# Separating a hot black emitter from a cooler selective one

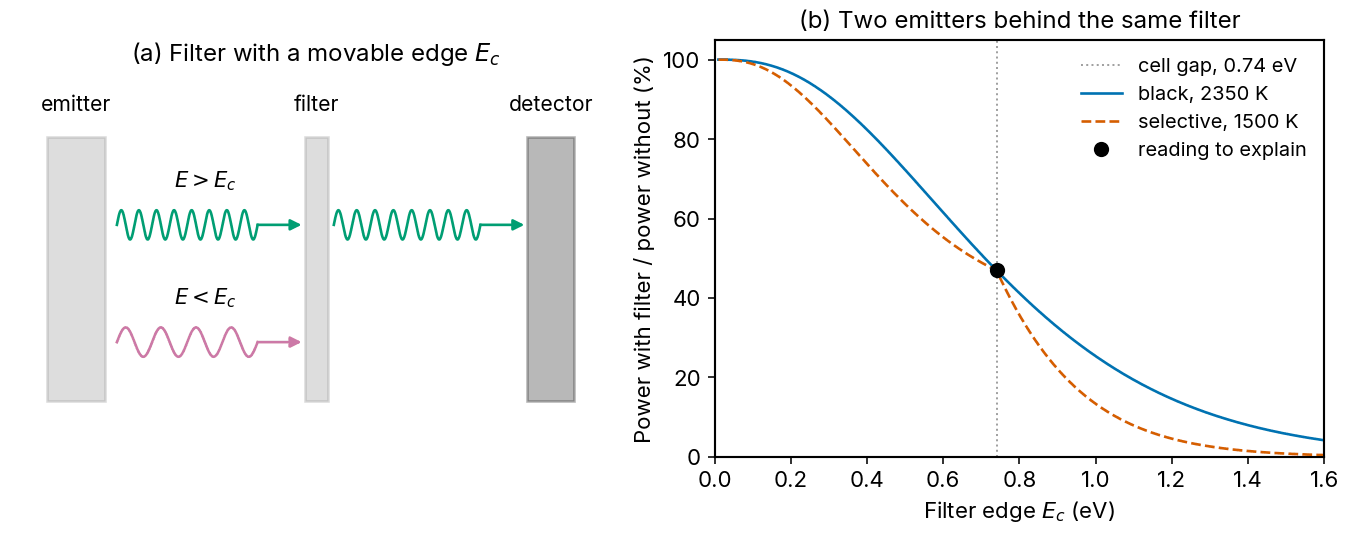

**Figure 1. One filter reading, two explanations.** (a) An ideal filter passes only photons with energy $E$ above its movable edge $E_c$. (b) Calculated transmitted share of the emitted power for a black emitter at 2350 K (solid) and a selective emitter at 1500 K (dashed). The selective model has emissivity 0.9 above the cell gap of 0.74 eV (dotted line) and 0.2 below it. The black point is the calculated reading shared by both. The detector is assumed to respond equally to power at all photon energies.

## A second reading above the gap

With the filter edge at the cell gap, both emitters give the reading marked by the black point, although their temperatures differ by 850 K. We therefore propose a second reading at $E_c = 1.0$ eV, close to where the curves in Fig. 1b are furthest apart. The vertical distance between them there sets the precision required: the uncertainty of the reading must be well below half that distance.

Dividing the second reading by the first gives about 0.54 for the black emitter and 0.28 for the selective one. The division cancels the unfiltered power, which is the only part of either reading that includes photons from below the gap. What remains is the ratio of two filtered powers, both from above the gap, where each model has a constant emissivity. That emissivity cancels too, so the ratio depends on temperature alone. It thus serves as a thermometer that needs no knowledge of the emission below the gap.

If the ratio indicates 1500 K, the first reading then yields the emissivity contrast. A black surface at that temperature emits a share $F = 0.164$ of its power above the gap, whereas the reading is $s = 0.47$. The ratio of the emissivities below and above the gap, $\varepsilon_b$ and $\varepsilon_a$, follows as

$$\frac{\varepsilon_b}{\varepsilon_a}=\frac{F(1-s)}{s(1-F)}=\frac{0.164\times0.53}{0.47\times0.836}\approx0.22 .$$

## A check from the slope

A fine sweep of the edge through 0.74 eV provides a second test. The steepness of each curve is the emitted power per unit photon energy at the edge, divided by the total power. An emissivity step therefore appears as a kink, visible in only one of the curves. On that curve, the drop from 0.60 to 0.74 eV averages about 60 points per eV, and the drop from 0.74 to 0.80 eV about 190. This threefold change understates the step, because the underlying thermal spectrum falls across both intervals. Narrowing them towards the gap would bring the ratio to $0.9/0.2 = 4.5$. A black or grey emitter shows no such kink at any temperature. In a real material a gradual change of emissivity would round the kink, so the sweep should extend well to both sides of the gap.